LIFETIME BIAS CAUSED BY MISSED RECOVERY IN AGEING MEASUREMENTS
Solution key

QUESTION

The threshold voltage of a transistor shifts under constant stress. Each reading is taken after the stress has been interrupted, and part of the shift recovers before the reading is made. A lifetime is projected from the readings with a straight line on log-log axes. Find the ratio of the projected lifetime to the true one, decide when the projection is too short and when it is too long, and evaluate the result for a model InGaAs MOSFET.

PREMISES AND CONVENTIONS

P1. D is the magnitude of the threshold-voltage shift present at the end of a stress interval, before any recovery. It obeys D(t) = C t^p, where t is the accumulated stress time, C > 0 and p > 0. The interruptions for reading leave this law unchanged.

P2. Every reading misses the same amount d of the shift. The reading is M(t) = D(t) − d, with 0 < d < D over the times considered.

P3. The projection starts from the reading at time t₀. It uses the tangent to the curve of ln M against ln t at that point.

P4. The device reaches the end of its life when the true shift equals the limit D₁, with D₁ > D₀. The projection compares the readings with this same D₁ and does not add d back.

Notation: D₀ = D(t₀) and M₀ = D₀ − d. The true lifetime is τ and the projected lifetime is τₐ. Logarithms are natural. Two dimensionless quantities carry the result:

   u = D₀/(D₀ − d) = D₀/M₀,   L = ln(D₁/D₀).

The premises give u > 1 and L > 0. The bias is B = ln(τₐ/τ). A projection with B > 0 is called optimistic, since it promises too long a life. One with B < 0 is called pessimistic.

SOLUTION

(a) The apparent exponent

The slope of the reading on log-log axes is

   d ln M/d ln t = (t/M) dM/dt.

Since d is constant, dM/dt = dD/dt = p C t^(p−1) = pD/t. Therefore

   d ln M/d ln t = pD/(D − d).

At t₀ this slope is the apparent exponent

   q = pD₀/(D₀ − d) = pu.

Because u > 1, the apparent exponent exceeds the true one. Writing D/(D − d) = 1 + d/(D − d) shows that the local slope falls towards p as D grows. The tangent at t₀ is therefore steeper than every later part of the curve of readings.

(b) The projected lifetime

The tangent through the point (t₀, M₀) is

   ln M = ln M₀ + pu ln(t/t₀).

By P4 the projected lifetime is the time at which this line reaches D₁:

   ln(τₐ/t₀) = ln(D₁/M₀)/(pu).

The logarithm splits into two parts, because D₁/M₀ = (D₁/D₀)(D₀/M₀):

   ln(D₁/M₀) = L + ln u.

Hence

   ln(τₐ/t₀) = (L + ln u)/(pu).

(c) The true lifetime and the bias

Dividing D₁ = C τ^p by D₀ = C t₀^p gives D₁/D₀ = (τ/t₀)^p, so that

   ln(τ/t₀) = L/p.

Subtracting this from the result of (b) removes t₀:

   B = ln(τₐ/τ) = (L + ln u)/(pu) − L/p.   (Result 1)

For d = 0 one has u = 1 and ln u = 0, and the bias vanishes as it must.

(d) Two opposing errors

Result 1 can be separated into an error of level and an error of slope. Suppose first that the line starts from the low reading M₀ but has the true exponent p. It reaches D₁ at a time t′ given by

   ln(t′/t₀) = (L + ln u)/p.

Compared with the true lifetime, this is too long by

   ln(t′/τ) = (ln u)/p > 0.

Now replace the exponent p by pu. The logarithm of the projected time changes by

   ln(τₐ/t′) = −(L + ln u)(1 − 1/u)/p < 0.

The sum of the two contributions is

   [ln u − (L + ln u)(1 − 1/u)]/p = (L + ln u)/(pu) − L/p,

which is Result 1. The low starting level lengthens the projected life, and the steep slope shortens it. The level error does not depend on L, whereas the magnitude of the slope error grows linearly with L. A distant limit therefore favours pessimism.

(e) The sign of the bias

Multiply Result 1 by the positive number pu:

   puB = L + ln u − uL = ln u − (u − 1)L.

Since u − 1 > 0, the projection is pessimistic if and only if

   L > ln u/(u − 1).   (Result 2)

It is optimistic for the opposite inequality and unbiased at equality. The exponent p affects the size of B but not its sign.

In terms of the limit itself, the change of sign occurs at

   D₂ = D₀ exp[ln u/(u − 1)] = D₀ u^(1/(u−1)).

A limit D₁ below D₂ gives an optimistic projection, and a limit above D₂ gives a pessimistic one.

The position of D₂ can be bounded. Write

   ln u/(u − 1) = [1/(u − 1)] ∫₁ᵘ dz/z.

The right-hand side is the mean of 1/z over the interval from 1 to u. Since 1/z decreases, this mean decreases as u grows. It tends to 1 for u → 1 and to 0 for u → ∞. It follows that

   D₀ < D₂ < e D₀,

where e is the base of natural logarithms. Two cases result:

   • If D₁ ≥ e D₀, then L ≥ 1, and the projection is pessimistic for every loss with 0 < d < D₀.
   • If D₀ < D₁ < e D₀, then 0 < L < 1, and there is one value of d at which the two errors cancel. A smaller nonzero loss gives an optimistic projection, and a larger one gives a pessimistic projection.

The second case follows because u = D₀/(D₀ − d) rises continuously from 1 without bound as d runs from 0 to D₀. The mean therefore passes through the value L once.

(f) Small loss

Let r = d/D₀ be the lost fraction. Then u = 1/(1 − r) and ln u = −ln(1 − r). Result 1 becomes

   pB = (1 − r)[L − ln(1 − r)] − L = −(1 − r) ln(1 − r) − rL.

The derivative with respect to r is ln(1 − r) + 1 − L, which equals 1 − L at r = 0. To first order in r,

   B ≈ (1 − L) r/p.

The factor 1/p multiplies the lost fraction, so a given fraction produces a larger logarithmic lifetime error when the exponent is smaller. The factor 1 − L reproduces the boundary D₁ = e D₀ found in (e) for vanishing loss.

The lost fraction r is varied in the figure, which shows the full expression for pB with L held fixed at 1/4, 1/2, 3/4 and 1. On the three curves with L < 1 the projection is optimistic at small loss and pessimistic at large loss, and the change of sign moves to smaller r as L grows. For L = 1 it is pessimistic at every nonzero loss.

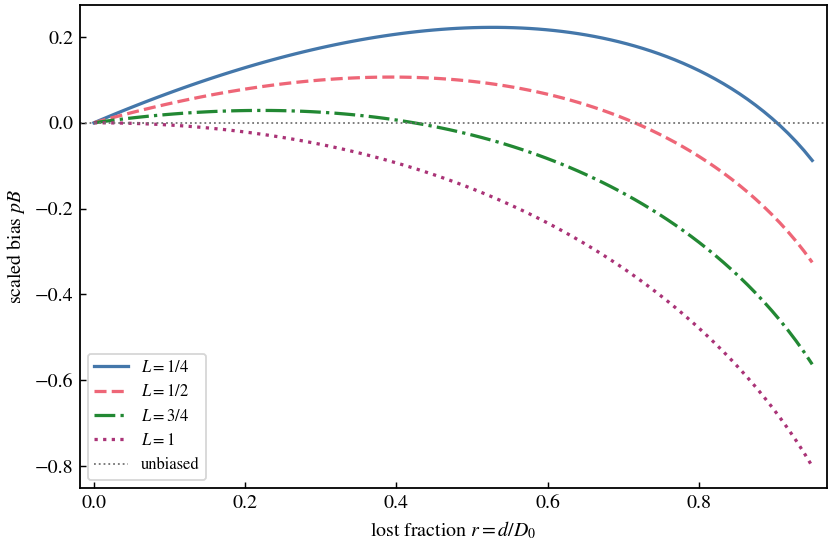

(g) Transfer from stress to use

Let the true shift at the use voltage be D = C′ t^p, with the same p and the same loss d as under stress. A chosen reading M corresponds to the true shift M + d at both voltages. The times needed to reach it are

   under stress: [(M + d)/C]^(1/p),
   in use:       [(M + d)/C′]^(1/p).

Their ratio is the acceleration factor

   A = (C/C′)^(1/p).

The loss d has cancelled. The true lifetimes (D₁/C)^(1/p) and (D₁/C′)^(1/p) have the same ratio A. If the projected stress lifetime τₐ is multiplied by A, the result in use is Aτₐ, while the true lifetime in use is Aτ. Hence

   ln(Aτₐ/Aτ) = B.

Under these premises the bias made at the stress voltage passes unchanged into the lifetime quoted for use.

(h) Numerical illustration: model InGaAs MOSFET

Data of the exercise: the true shift at t₀ = 1000 s is D₀ = 80 mV, of which d = 30 mV is lost before the reading. The limit is D₁ = 100 mV. The true exponent is assumed to be p = 0.2. The lifetimes below refer to the stress voltage and are those of this model.

Step 1. Reading and ratio:

   M₀ = D₀ − d = 50 mV,
   u = D₀/M₀ = 1.60.

Step 2. Apparent exponent:

   q = pu = 0.320.

Step 3. Logarithms:

   L = ln(D₁/D₀) = 0.223,
   ln u = 0.470.

Step 4. Sign of the bias:

   ln u/(u − 1) = 0.783,
   D₂ = D₀ u^(1/(u−1)) = 175 mV.

Here L is smaller than ln u/(u − 1), or equivalently D₁ < D₂. By Result 2 the projection is optimistic.

Step 5. Lifetimes:

   τ = t₀ exp(L/p) = 3050 s,
   τₐ = t₀ exp[(L + ln u)/(pu)] = 8720 s.

Step 6. Bias:

   B = (L + ln u)/(pu) − L/p = 1.05,
   τₐ/τ = exp(B) = 2.86.

Step 7. True shift at the projected end of life. From P1 and the result of (b),

   D(τₐ) = D₀(τₐ/t₀)^p = D₀(uD₁/D₀)^(1/u) = 123 mV.

The projection overstates the lifetime by a factor of 2.86. When the projected lifetime is reached, the true shift is 123 mV, above the limit of 100 mV.